# Appendix A. Displaced paths and the kinetic-energy tensor of the proton in an OH group of Mg(OH)₂

## A.1 The end-to-end distribution

The nuclei are treated as distinguishable particles in canonical equilibrium at $\beta=1/k_BT$, with Hamiltonian $H=H_0+V$ and no magnetic field. Here $H_0$ is their kinetic energy. The potential $V$ is smooth, bounded below, and confining enough for the partition function $Z$ and the averages below to exist and to be differentiable under the integral sign. One nucleus, of mass $m$, position $\mathbf r$ and momentum $\mathbf p$, is tagged. The coordinates of the others are traced over and are suppressed in the notation. Repeated Cartesian indices $a,b$ are summed.

The end-to-end distribution of the tagged nucleus is defined as

$$
n(\mathbf x)=\frac1Z\int d^3r\,\langle \mathbf r+\tfrac12\mathbf x|e^{-\beta H}|\mathbf r-\tfrac12\mathbf x\rangle=\left\langle e^{i\mathbf p\cdot\mathbf x/\hbar}\right\rangle . \tag{A1}
$$

The second form follows from $\langle\mathbf r|e^{i\mathbf p\cdot\mathbf x/\hbar}=\langle\mathbf r+\mathbf x|$. Thus $n$ is the Fourier transform of the momentum distribution, normalised to $n(0)=1$. The kernel of $e^{-\beta H}$ is real and symmetric, so $n$ is even in $\mathbf x$. Expanding the exponential gives

$$
-\ln n(\mathbf x)=\frac{m}{\hbar^2}K_{ab}\,x_ax_b+O(x^4),\qquad K_{ab}=\frac{\langle p_ap_b\rangle}{2m}. \tag{A2}
$$

The kinetic-energy tensor $K_{ab}$ has the mean kinetic energy of the nucleus as its trace. Its diagonal element along a unit vector is the kinetic energy of the motion in that direction.

## A.2 Closing the open path

Replace $e^{-\beta H}$ by a product of $P$ factors $e^{-\beta V/2P}e^{-\beta H_0/P}e^{-\beta V/2P}$. By the Trotter formula the product tends to $e^{-\beta H}$ as $P\to\infty$. The numerator of (A1) becomes an integral over open chains $\mathbf q_0,\dots,\mathbf q_P$ with $\mathbf q_0-\mathbf q_P=\mathbf x$ and weight $e^{-S}$, where

$$
S=\frac{P}{2\lambda^2}\sum_{j=0}^{P-1}|\mathbf q_{j+1}-\mathbf q_j|^2+\frac{\beta}{P}\sum_{j=0}^{P}w_jV(\mathbf q_j),\qquad \lambda^2=\frac{\beta\hbar^2}{m}. \tag{A3}
$$

The weights are $w_0=w_P=\tfrac12$ and $w_j=1$ otherwise. The denominator is the same integral at $\mathbf x=0$, with the same prefactor. The chains of the other nuclei are closed in both integrals, and their spring terms are not written.

Now substitute

$$
\mathbf q_j=\mathbf r_j+y_j\mathbf x,\qquad y_j=\frac12-\frac jP . \tag{A4}
$$

Since $y_0-y_P=1$, the constraint becomes $\mathbf r_P=\mathbf r_0$, and the $\mathbf r_j$ form a ring polymer. The substitution is a translation, so its Jacobian is 1. Each link changes by $-\mathbf x/P$, and the links of a ring sum to zero. The cross term in the spring energy therefore drops out:

$$
\sum_{j=0}^{P-1}|\mathbf q_{j+1}-\mathbf q_j|^2=\sum_{j=0}^{P-1}|\mathbf r_{j+1}-\mathbf r_j|^2+\frac{x^2}{P}. \tag{A5}
$$

The action of the open chain is that of the ring, plus $x^2/2\lambda^2$, plus the change $\Delta S$ of the potential term. With $\langle\cdot\rangle_P$ the normalised average over rings,

$$
n_P(\mathbf x)=e^{-x^2/2\lambda^2}\left\langle e^{-\Delta S}\right\rangle_P,\qquad
\Delta S=\frac\beta P\sum_{j=0}^{P}w_j\left[V(\mathbf r_j+y_j\mathbf x)-V(\mathbf r_j)\right]. \tag{A6}
$$

This is the displaced-path estimator. For $P\to\infty$, with imaginary time $\tau=j\beta\hbar/P$ and $y(\tau)=\tfrac12-\tau/\beta\hbar$, it reads

$$
n(\mathbf x)=\exp\left(-\frac{mx^2}{2\beta\hbar^2}\right)\left\langle\exp\left(-\frac1\hbar\int_0^{\beta\hbar}d\tau\,\big[V(\mathbf r(\tau)+y(\tau)\mathbf x)-V(\mathbf r(\tau))\big]\right)\right\rangle_{\rm closed}. \tag{A7}
$$

The first factor is the Fourier transform of the Maxwell distribution. The second carries the quantum correction, which we describe by the dimensionless function

$$
U(\mathbf x)=-\ln\left\langle e^{-\Delta S}\right\rangle_P .
$$

Reversing the order of the beads leaves the weight of a ring unchanged and turns $\Delta S(\mathbf x)$ into $\Delta S(-\mathbf x)$. Hence $U$ is even at every $P$, and the symmetrised quantity

$$
W=\tfrac12\left[e^{-\Delta S(\mathbf x)}+e^{-\Delta S(-\mathbf x)}\right]
$$

has the mean $e^{-U}$.

## A.3 The quadratic term

Expand $\Delta S=x_aG_a+\tfrac12x_ax_bB_{ab}+\dots$, with

$$
G_a=\frac\beta P\sum_{j=0}^{P}w_jy_j\,\partial_aV(\mathbf r_j),\qquad
B_{ab}=\frac\beta P\sum_{j=0}^{P}w_jy_j^2\,\partial_a\partial_bV(\mathbf r_j). \tag{A8}
$$

All beads of a ring have the same distribution, and the sums over the shift are $\sum_jw_jy_j=0$ and $\sum_jw_jy_j^2=(P^2+2)/12P$. It follows that $\langle G_a\rangle_P=0$. The cumulant expansion then gives

$$
U=\tfrac12x_ax_b\left(\langle B_{ab}\rangle_P-\langle G_aG_b\rangle_P\right)+O(x^4).
$$

Define $K^{(P)}_{ab}$ by (A2) with $n_P$ in place of $n$. Comparing coefficients,

$$
K^{(P)}_{ab}=\frac{\delta_{ab}}{2\beta}+\frac{\hbar^2}{2m}\left[\beta\,\frac{P^2+2}{12P^2}\,\langle\partial_a\partial_bV\rangle_P-\langle G_aG_b\rangle_P\right]. \tag{A9}
$$

The first term is the equipartition value and is isotropic. Any anisotropy of the tensor comes from the bracket.

In the limit $P\to\infty$ the bracket reduces to one integral over the force correlation function

$$
C_{ab}(\eta)=\big\langle\partial_aV(\mathbf r(0))\,\partial_bV(\mathbf r(\eta\beta\hbar))\big\rangle_{\rm closed},\qquad 0\le\eta\le1 .
$$

Closed paths are invariant under a shift of imaginary time, so the double integral in $\langle G_aG_b\rangle$ contains $y$ through its periodic autocorrelation. That autocorrelation is $\tfrac1{12}-\tfrac12\eta(1-\eta)$, which gives

$$
\langle G_aG_b\rangle=\beta^2\int_0^1d\eta\,\left[\tfrac1{12}-\tfrac12\eta(1-\eta)\right]C_{ab}(\eta).
$$

A rigid translation of the tagged ring leaves its springs unchanged. Integration by parts with respect to this translation gives $\langle\partial_a\partial_bV\rangle=\beta\int_0^1C_{ab}\,d\eta$. The two terms with the factor $\tfrac1{12}$ cancel in (A9), leaving

$$
K_{ab}=\frac{\delta_{ab}}{2\beta}+\frac{\beta^2\hbar^2}{4m}\int_0^1d\eta\;\eta(1-\eta)\,C_{ab}(\eta). \tag{A10}
$$

Equations (A6) to (A10) rest on the premises of Section A.1 and hold for anharmonic as well as harmonic potentials.

## A.4 The data and the problem

Table A1 stands for the output of a ring-polymer calculation for the proton of one OH group in Mg(OH)₂. The values are made for this exercise and rounded as data are; they are not properties of the material. The temperature is 300 K, the number of beads is $P$ = 32, and $m$ is the proton mass, so that $\lambda$ = 0.4007 Å.

The displacement lies either along the O–H bond ($\parallel$) or perpendicular to it ($\perp$). Each entry is $-\ln\overline W$, where $\overline W$ is the mean over a separate sample of $N$ = 100000 independent rings. The entries are therefore statistically independent. Their errors are taken as Gaussian, with the standard deviations $\sigma_U$ listed.

**Table A1.** Displaced-path data made for the exercise.

| Direction | $x$ (Å) | $10^3\,U$ | $10^3\,\sigma_U$ |
|---|---|---|---|
| $\parallel$ | 0.04 | 39.88 | 0.38 |
| $\parallel$ | 0.08 | 156.6 | 1.5 |
| $\parallel$ | 0.12 | 357.7 | 3.7 |
| $\parallel$ | 0.16 | 640.5 | 8.1 |
| $\perp$ | 0.15 | 37.893 | 0.019 |
| $\perp$ | 0.30 | 151.711 | 0.077 |
| $\perp$ | 0.45 | 340.99 | 0.17 |
| $\perp$ | 0.60 | 606.63 | 0.31 |

The data are interpreted with a model in which the other nuclei are held fixed. The proton is assumed to move in a harmonic well with axial symmetry about the bond:

$$
V=\tfrac12m\left(\omega_\parallel^2r_\parallel^2+\omega_\perp^2|\mathbf r_\perp|^2\right). \tag{A11}
$$

The problem is to find $\omega_\parallel$ and $\omega_\perp$, and from them the tensor $K_{ab}$ in the limit $P\to\infty$, each with its error. All inferred values belong to this model and these data.

## A.5 The forward problem at finite bead number

The potential (A11) separates, so it suffices to treat one principal direction, with frequency $\omega$. Put

$$
u=\beta\hbar\omega,\qquad t=\frac{x^2}{2\lambda^2}.
$$

The action is a positive quadratic form. The integral over chains at fixed $x$ is then its value at $x=0$ times $e^{-S_{\min}}$, where $S_{\min}$ is the least action compatible with $q_0-q_P=x$.

Stationarity at the inner beads requires $q_{j+1}+q_{j-1}=2q_j\cosh\theta$, where $\cosh\theta=1+u^2/2P^2$. The minimum is unique, and the map $q_j\to-q_{P-j}$ preserves both the action and the constraint, so $q_0=-q_P=x/2$. The minimising chain is

$$
q_j=\frac x2\,\frac{\sinh[(P/2-j)\theta]}{\sinh(P\theta/2)},\qquad \sinh\frac\theta2=\frac{u}{2P}. \tag{A12}
$$

Summation by parts removes the inner beads from the action and leaves two equal end terms, whose sum is $S_{\min}=(P/\lambda^2)\,q_0(q_0\cosh\theta-q_1)$. From (A12), $q_1=q_0[\cosh\theta-\sinh\theta\coth(P\theta/2)]$. Hence $S_{\min}=g_P(u)\,t$, with

$$
g_P(u)=\frac P2\sinh\theta\,\coth\frac{P\theta}{2}
=\frac u2\sqrt{1+\frac{u^2}{4P^2}}\;\coth\left(P\,\operatorname{arsinh}\frac{u}{2P}\right). \tag{A13}
$$

The model thus predicts

$$
n_P=e^{-g_Pt},\qquad U=(g_P-1)\,t,\qquad K^{(P)}=\frac{g_P}{2\beta}. \tag{A14}
$$

The number $g_P$ is the directional kinetic energy in units of $k_BT/2$. As $P\to\infty$ it tends to $g_\infty=(u/2)\coth(u/2)$, so that $K=(\hbar\omega/4)\coth(u/2)$. The same value follows from (A10) with the oscillator correlation function $C(\eta)=\tfrac12m\hbar\omega^3\cosh[u(\eta-\tfrac12)]/\sinh(u/2)$.

## A.6 From the data to the quadratic coefficient

By (A14), each entry of Table A1 supplies an estimate $g_i=1+U_i/t_i$ with standard error $e_i=\sigma_{U,i}/t_i$. For each direction define the sums

$$
Q_k=\sum_i\frac{t_i^k}{e_i^2},\qquad M_k=\sum_i\frac{t_i^kg_i}{e_i^2}.
$$

Minimising $\chi^2=\sum_i(g_i-g)^2/e_i^2$ gives a linear combination of the independent $g_i$. Their variances add with the squared coefficients, so

$$
g=\frac{M_0}{Q_0},\qquad \sigma_g^2=\sum_i\left(\frac{1}{Q_0e_i^2}\right)^2e_i^2=\frac1{Q_0}. \tag{A15}
$$

The proportionality of $U$ to $t$ can be tested on the same data. For a general potential the evenness of $U$ gives $1+U/t=g'+\zeta t+O(t^2)$. Here $g'=2\beta K^{(P)}$ along the chosen direction, and $\zeta$ measures the departure of $n_P$ from a Gaussian. Fitting the first two terms, with $D=Q_0Q_2-Q_1^2$, gives

$$
g'=\frac{Q_2M_0-Q_1M_1}{D},\quad \zeta=\frac{Q_0M_1-Q_1M_0}{D},\quad
\sigma_{g'}^2=\frac{Q_2}{D},\quad\sigma_\zeta^2=\frac{Q_0}{D}. \tag{A16}
$$

The two variances are the diagonal elements of the inverse of the normal matrix.

**Table A2.** Fits to the data of Table A1.

| Quantity | $\parallel$ | $\perp$ |
|---|---|---|
| $g$ | 8.957 ± 0.041 | 1.54088 ± 0.00014 |
| $\chi^2$ of the one-parameter fit | 2.76 | 2.86 |
| $g'$ | 8.926 ± 0.065 | 1.54083 ± 0.00023 |
| $\zeta$ | 1.0 ± 1.6 | 0.00008 ± 0.00034 |

With four points and one parameter, $\chi^2$ has mean 3 and standard deviation $\sqrt6$. Both values lie within one standard deviation of that mean, and both values of $\zeta$ lie within one standard error of zero. The data are therefore consistent with the Gaussian form (A14).

Leaving $\zeta$ free raises the error of the quadratic coefficient by a factor of 1.58 along the bond and 1.65 across it. The model (A11) has $\zeta=0$, so the inversion below uses the one-parameter values $g$.

## A.7 From the coefficient to the frequencies and the tensor

The frequency in each direction follows from the equation $g_P(u)=g$. Differentiating (A13), with $u\,d\theta/du=2\tanh(\theta/2)$ from (A12), gives the sensitivity

$$
\gamma_P=\frac{d\ln g_P}{d\ln u}=2\tanh\frac\theta2\left[\coth\theta-\frac{P}{\sinh P\theta}\right],\qquad
\gamma_\infty=1-\frac{u}{\sinh u}. \tag{A17}
$$

For $\theta>0$ and $P\ge1$ one has $\sinh P\theta\ge P\sinh\theta$. The second term in the bracket is then at most $1/\sinh\theta$, which is less than $\coth\theta$, so $\gamma_P>0$. The function $g_P$ rises monotonically from 1 at $u=0$ and grows without bound. Every $g>1$ therefore determines one frequency.

To first order, an error $\delta g$ changes the solution by $\delta u/u=\delta g/(\gamma_Pg)$. The force constant $k=m\omega^2$ has twice this relative error. The kinetic energy $K=g_\infty(u)/2\beta$ has $\gamma_\infty$ times this relative error. With $T$ and $m$ fixed,

$$
\frac{\sigma_\omega}{\omega}=\frac{1}{\gamma_P}\frac{\sigma_g}{g},\qquad
\frac{\sigma_k}{k}=\frac{2}{\gamma_P}\frac{\sigma_g}{g},\qquad
\frac{\sigma_K}{K}=\frac{\gamma_\infty}{\gamma_P}\frac{\sigma_g}{g}. \tag{A18}
$$

**Table A3.** Inferred parameters of the model. Frequencies are given as wavenumbers $\omega/2\pi c$, with $c$ the speed of light.

| Quantity | $\parallel$ | $\perp$ |
|---|---|---|
| $u$ | 17.29 | 2.6857 |
| $\gamma_P$ | 1.068 | 0.634 |
| $\omega/2\pi c$ (cm⁻¹) | 3606 ± 15 | 560.01 ± 0.08 |
| $k$ (N/m) | 771.7 ± 6.6 | 18.612 ± 0.005 |
| $K$ for $P\to\infty$ (meV) | 111.77 ± 0.48 | 19.8977 ± 0.0018 |

With $\hat{\mathbf e}$ the unit vector along the bond, the tensor of the model is

$$
K_{ab}=K_\perp\delta_{ab}+(K_\parallel-K_\perp)\,\hat e_a\hat e_b .
$$

Both principal values exceed the equipartition value of 12.9 meV, by factors of 8.65 along the bond and 1.54 across it.

The trace is $K_\parallel+2K_\perp$. The two transverse directions share one fitted value, and that value is independent of the longitudinal one, so the variance of the trace is $\sigma_{K_\parallel}^2+4\sigma_{K_\perp}^2$. The mean kinetic energy of the model proton is 151.56 ± 0.48 meV. In the ratio $K_\parallel/K_\perp$ the relative errors add in quadrature, which gives 5.617 ± 0.024.

## A.8 Origin of the statistical errors

The model also predicts the errors listed in Table A1. For a harmonic well and a displacement along a principal direction, the expansion of $\Delta S$ ends at second order:

$$
\Delta S=At+\frac x\lambda L,\qquad A=u^2\,\frac{P^2+2}{12P^2},\qquad L=\frac{u^2}{P\lambda}\sum_{j=0}^{P}w_jy_jr_j . \tag{A19}
$$

The variable $L$ is linear in the bead positions, so it is Gaussian with zero mean. Call its variance $s$. Then $W=e^{-At}\cosh(xL/\lambda)$ has the mean $e^{-(A-s)t}$, and comparison with (A14) fixes

$$
s=1+A-g_P .
$$

The second moment is $\langle W^2\rangle=\tfrac12e^{-2At}(1+e^{4st})$. The relative variance of $W$ is therefore $\cosh(2st)-1=2\sinh^2(st)$. Averaging over $N$ independent rings divides it by $N$. To first order, the error of $-\ln\overline W$ equals the relative error of $\overline W$, so

$$
\sigma_U=\sqrt{\frac2N}\,\sinh(st),\qquad e=\frac{\sigma_U}{t}=s\sqrt{\frac2N}\;\frac{\sinh st}{st}. \tag{A20}
$$

The inferred frequencies give $s_\parallel$ = 17.0 and $s_\perp$ = 0.0614. In the order of Table A1, the predicted values of $10^3\sigma_U$ are 0.380, 1.55, 3.75 and 8.11 along the bond. Across it they are 0.0192, 0.0770, 0.173 and 0.308. Each agrees with the listed error within 5 percent.

Since $\sinh z/z$ increases with $z>0$, the error of a single estimate $g_i$ grows with the displacement. Its lower bound $s\sqrt{2/N}$ is approached as $x\to0$ and equals 0.0761 along the bond and 2.75 × 10⁻⁴ across it. At the largest longitudinal displacement the error is 1.34 times the bound. The ratio $s_\parallel/s_\perp$ = 277 of the two bounds accounts for the larger errors in the stiff direction at equal sample size.

The variance also singles out the constant $\tfrac12$ in the shift (A4). Replacing $y_j$ by $y_j+\kappa$ preserves both the closure of the ring and (A5), so it leaves $n_P$ unchanged. It adds $\kappa u^2\bar r/\lambda$ to $L$, where $\bar r$ is the centroid of the ring. The centroid has variance $\lambda^2/u^2$ and is uncorrelated with the original $L$, because $\sum_jw_jy_j=0$. Thus $s$ becomes $s+\kappa^2u^2$, and $\kappa=0$ gives the smallest statistical error in this model.

## A.9 Two systematic errors

The first error arises if the data at finite $P$ are inverted with $g_\infty$ in place of $g_P$. The wavenumbers then come out as 3735 cm⁻¹ along the bond and 560.88 cm⁻¹ across it. These lie above the values of Table A3 by 8.4 and 11 standard errors. Likewise the directly fitted $K^{(P)}=g/2\beta$ is 115.78 meV along the bond and 19.9174 meV across it. Both exceed the limits for $P\to\infty$, by 3.6 and 0.099 percent respectively.

The coefficient $g_P(u)$ of (A13) at $P$ = 32 is compared with its limit $g_\infty(u)$ in the figure, where horizontal lines mark the two fitted values of $g$ and vertical lines the values of $u$ in Table A3. The curves nearly coincide at the transverse value and separate as $u$ grows. Since $g_\infty$ lies below $g_P$, it reaches $g_\parallel$ only at $u$ = 17.91 instead of 17.29, so inverting with it gives too high a frequency.

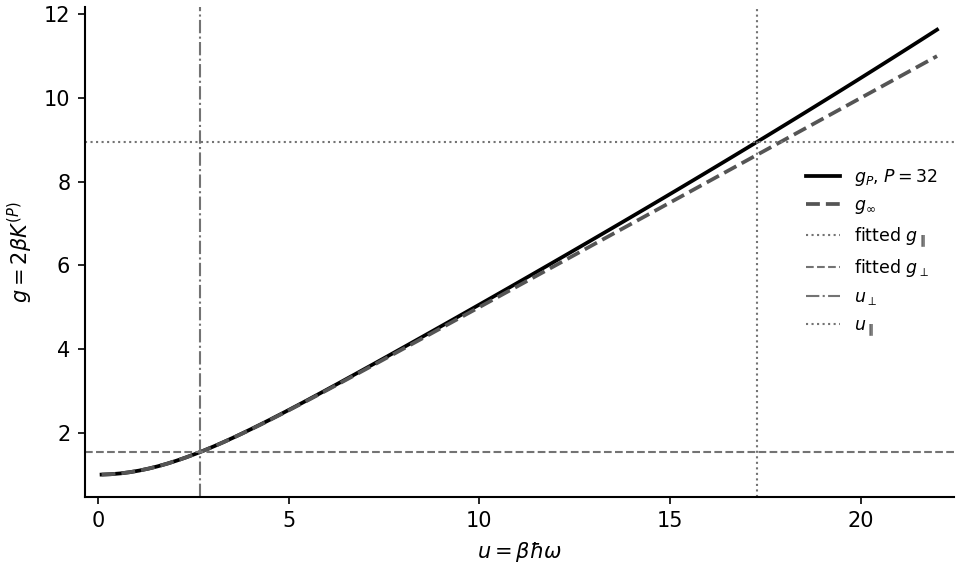

The second error arises if the displacement is not along a principal axis. The exponents of the separate directions add, so a displacement at an angle $\varphi$ to the bond yields the coefficient

$$
g(\varphi)=g_\parallel\cos^2\varphi+g_\perp\sin^2\varphi .
$$

A tilt $\delta\varphi$ away from the bond lowers the longitudinal coefficient by $(g_\parallel-g_\perp)\sin^2\delta\varphi$. A tilt out of the transverse plane raises the transverse coefficient by the same expression. The shift equals the statistical error when

$$
\sin^2\delta\varphi=\frac{\sigma_g}{g_\parallel-g_\perp},
$$

which gives 4.3° for the longitudinal data and 0.25° for the transverse data.

In both cases $U$ remains proportional to $t$, so neither error produces a term in $\zeta$ or a misfit in $\chi^2$. The bead number and the direction of displacement must therefore be supplied with the data, and the errors in Table A3 are conditional on them.